# How far is "far"? The condition $r\gg\lambda$ in the one-body density matrix

Below the condensation temperature $T_c$, the one-body density matrix of the ideal Bose gas has the long-distance form

$$\rho_1(r)\simeq n_0+\frac{1}{\lambda^2 r},\qquad r\gg\lambda .$$

This page examines the condition $r\gg\lambda$: where it enters, what replaces it, and what it costs in a gas of atomic hydrogen at $T/T_c=$ 0.8.

## Premises and conventions

- The atoms are non-interacting bosons of mass $m$ in a single internal state. The gas is uniform, in equilibrium, and taken to infinite volume at fixed density $n$.
- $\rho_1(r)=\langle\hat\psi^\dagger(\mathbf r)\hat\psi(0)\rangle$, so that $\rho_1(0)=n$.
- $\lambda=h/\sqrt{2\pi m k_BT}$ is the thermal wavelength. The kinetic energy $\varepsilon_k=\hbar^2k^2/2m$ then satisfies $\varepsilon_k/k_BT=\lambda^2k^2/4\pi$.
- For $T<T_c$ the chemical potential is $\mu=0$, and the state $k=0$ holds the density $n_0$.

## Where the condition enters

The density matrix is the Fourier transform of the momentum distribution:

$$\rho_1(r)=n_0+\int\!\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r}}{e^{\lambda^2k^2/4\pi}-1}.$$

Expand the Bose factor in powers of $e^{-\lambda^2k^2/4\pi}$ and transform each Gaussian. With $x=r/\lambda$,

$$\rho_1(r)=n_0+\frac{1}{\lambda^3}\sum_{l=1}^{\infty}f(l),\qquad f(l)=l^{-3/2}e^{-\pi x^2/l}.$$

So far $r$ is arbitrary. The condition enters in the next step, where the sum becomes an integral. The summand peaks at $l=2\pi x^2/3$, so for $x\gg1$ it varies slowly from one integer to the next. Substituting $u=l^{-1/2}$ gives

$$\int_0^\infty f(l)\,dl=2\int_0^\infty e^{-\pi x^2u^2}\,du=\frac1x ,$$

which is the tail $1/(\lambda^2r)$.

## Dropping the condition

Set $f(l)=0$ for $l\le0$. For $x>0$ this function is smooth, because $e^{-\pi x^2/l}$ vanishes at $l=0^+$ together with all its derivatives. The function and its derivatives are also integrable. The Poisson summation formula therefore applies:

$$\sum_{l=1}^\infty f(l)=\sum_{j=-\infty}^{\infty}\int_0^\infty f(l)\,e^{-2\pi i jl}\,dl .$$

The term $j=0$ is the integral above. The other terms are what the replacement of the sum discarded.

They follow from one integral. For $a,s>0$,

$$\int_0^\infty l^{-3/2}e^{-a/l-sl}\,dl=2\int_0^\infty e^{-au^2-s/u^2}\,du=\sqrt{\frac{\pi}{a}}\;e^{-2\sqrt{as}} .$$

To see this, write the exponent as $-w^2-2\sqrt{as}$ with $w=\sqrt a\,u-\sqrt s/u$. The substitution $u\to\sqrt{s/a}/u$ sends $w$ to $-w$. Averaging the two forms of the integral produces the measure $dw=(\sqrt a+\sqrt s/u^2)\,du$ and leaves a Gaussian integral over all $w$.

Both sides are analytic for $\mathrm{Re}\,s>0$ and continuous up to the imaginary axis, so we may set $a=\pi x^2$ and $s=2\pi ij$. For $j>0$, $\sqrt{2i}=1+i$ gives

$$2\sqrt{as}=2\pi\sqrt j\,(1+i)\,x .$$

Adding the complex conjugate from $-j$ yields, for every $r>0$,

$$\rho_1(r)=n_0+\frac{1}{\lambda^2r}\bigl[1+\delta(r)\bigr],\qquad
\delta(r)=2\sum_{j=1}^{\infty}e^{-2\pi\sqrt j\,r/\lambda}\cos\!\left(2\pi\sqrt j\,\frac r\lambda\right).$$

The first correction is the term $j=1$:

$$\boxed{\;\delta_1(r)=2\,e^{-2\pi r/\lambda}\cos\!\left(\frac{2\pi r}{\lambda}\right)\;}$$

The amplitude of the next term is smaller by the factor $e^{-2\pi(\sqrt2-1)r/\lambda}$.

## Why there is no power-law correction

At small $k$, with $y=\lambda^2k^2/4\pi$,

$$\frac{1}{e^y-1}=\frac1y-\frac12+\frac{y}{12}-\dots$$

It is tempting to read the $-\tfrac12$ as the source of the first correction. But a constant, or any polynomial in $k^2$, has a Fourier transform concentrated at $r=0$. None of these terms contributes an inverse power of $r$ at $r>0$.

The correction comes instead from the other poles of the Bose factor, at $y=2\pi ij$ with $j\neq0$. For $j>0$ they include $k=(2\pi/\lambda)\sqrt j\,(1+i)$. The imaginary part of $k$ sets the decay, and the equal real part sets the oscillation.

## Size in the hydrogen gas

Take $T_c=$ 50 µK, $T=$ 40 µK and an atomic mass of 1.008 amu. The thermal wavelength is $\lambda=$ 275 nm.

At $r=0$ the sum over $l$ equals $\zeta(3/2)$, so $n=n_0+\zeta(3/2)/\lambda^3$. Setting $n_0=0$ at $T_c$ fixes the density of this ideal gas at $n=$ 1.76 × 10¹⁴ cm⁻³. At the lower temperature the condensate fraction is $n_0/n=1-(T/T_c)^{3/2}=$ 0.284.

The table compares the first correction with the full $\delta$, obtained by evaluating the momentum integral numerically. Both are fractions of the tail $1/(\lambda^2r)$.

| $r/\lambda$ | $r$ (nm) | $\delta_1$ | full $\delta$ |
|---|---|---|---|
| 1/2 | 137 | −0.0864 | −0.0824 |
| 1 | 275 | 0.00373 | 0.00350 |
| 3/2 | 412 | −1.61 × 10⁻⁴ | −1.59 × 10⁻⁴ |
| 2 | 550 | 6.97 × 10⁻⁶ | 6.99 × 10⁻⁶ |

In all four rows $\delta_1$ lies within a tenth of the full value. Measured against the whole of $\rho_1$, condensate included, the first correction is −6.02 % at $r=\lambda/2$ and 0.183 % at $r=\lambda$.

A bound covers all larger distances. Since $|\cos|\le1$,

$$|\delta(r)|\le2\sum_{j=1}^\infty e^{-2\pi\sqrt j\,r/\lambda},$$

and the right-hand side decreases with $r$. At $r=\lambda$ it equals 0.00406. The tail therefore deviates from the thermal part of $\rho_1$ by less than half a percent of $1/(\lambda^2r)$ for every $r\ge\lambda$. In this gas, "far" can be read as "beyond one thermal wavelength" at that tolerance. This holds even though the summand at $r=\lambda$ peaks at $l=$ 2.09, where it does not look slowly varying.

How close to the origin can the long-distance form be used? The plot compares $n_0+1/(\lambda^2r)$ with the full $\rho_1(r)$, both divided by $n$, at $T/T_c=$ 0.8. Beyond $r=\lambda$ the two curves are indistinguishable by eye as they fall towards $n_0/n$, whereas at the shortest distances shown the long-distance form rises above $n$ and the full $\rho_1$ stays below it.

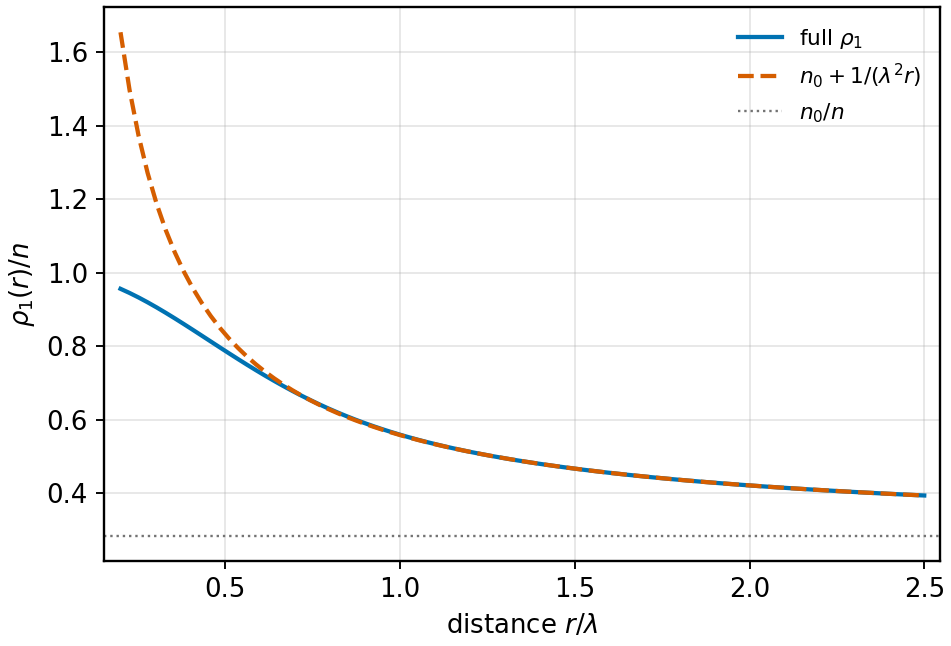

## What changes above $T_c$

With $\mu<0$ and $\alpha=|\mu|/k_BT$, each summand gains a factor $e^{-\alpha l}$, so $s$ becomes $\alpha+2\pi ij$. With $n_0=0$,

$$\rho_1(r)=\frac{1}{\lambda^2r}\sum_{j=-\infty}^{\infty}\exp\!\left[-\frac{2r}{\lambda}\sqrt{\pi(\alpha+2\pi ij)}\right],$$

where the root has positive real part. The term $j=0$ is $e^{-r/\xi}/(\lambda^2r)$ with $\xi=\lambda/(2\sqrt{\pi\alpha})=\hbar/\sqrt{2m|\mu|}$. The terms $j\ne0$ decay faster, because $\mathrm{Re}\sqrt{\alpha+2\pi ij}>\sqrt\alpha$.

## What survives

Off-diagonal long-range order does not depend on the condition examined here. Both $1/(\lambda^2r)$ and $\delta(r)$ vanish as $r\to\infty$, so $\rho_1(r)\to n_0$ below $T_c$. Dropping the condition changes how $\rho_1$ approaches this limit, by a damped oscillation with wavelength $\lambda$ and decay length $\lambda/2\pi$, which is 43.8 nm here.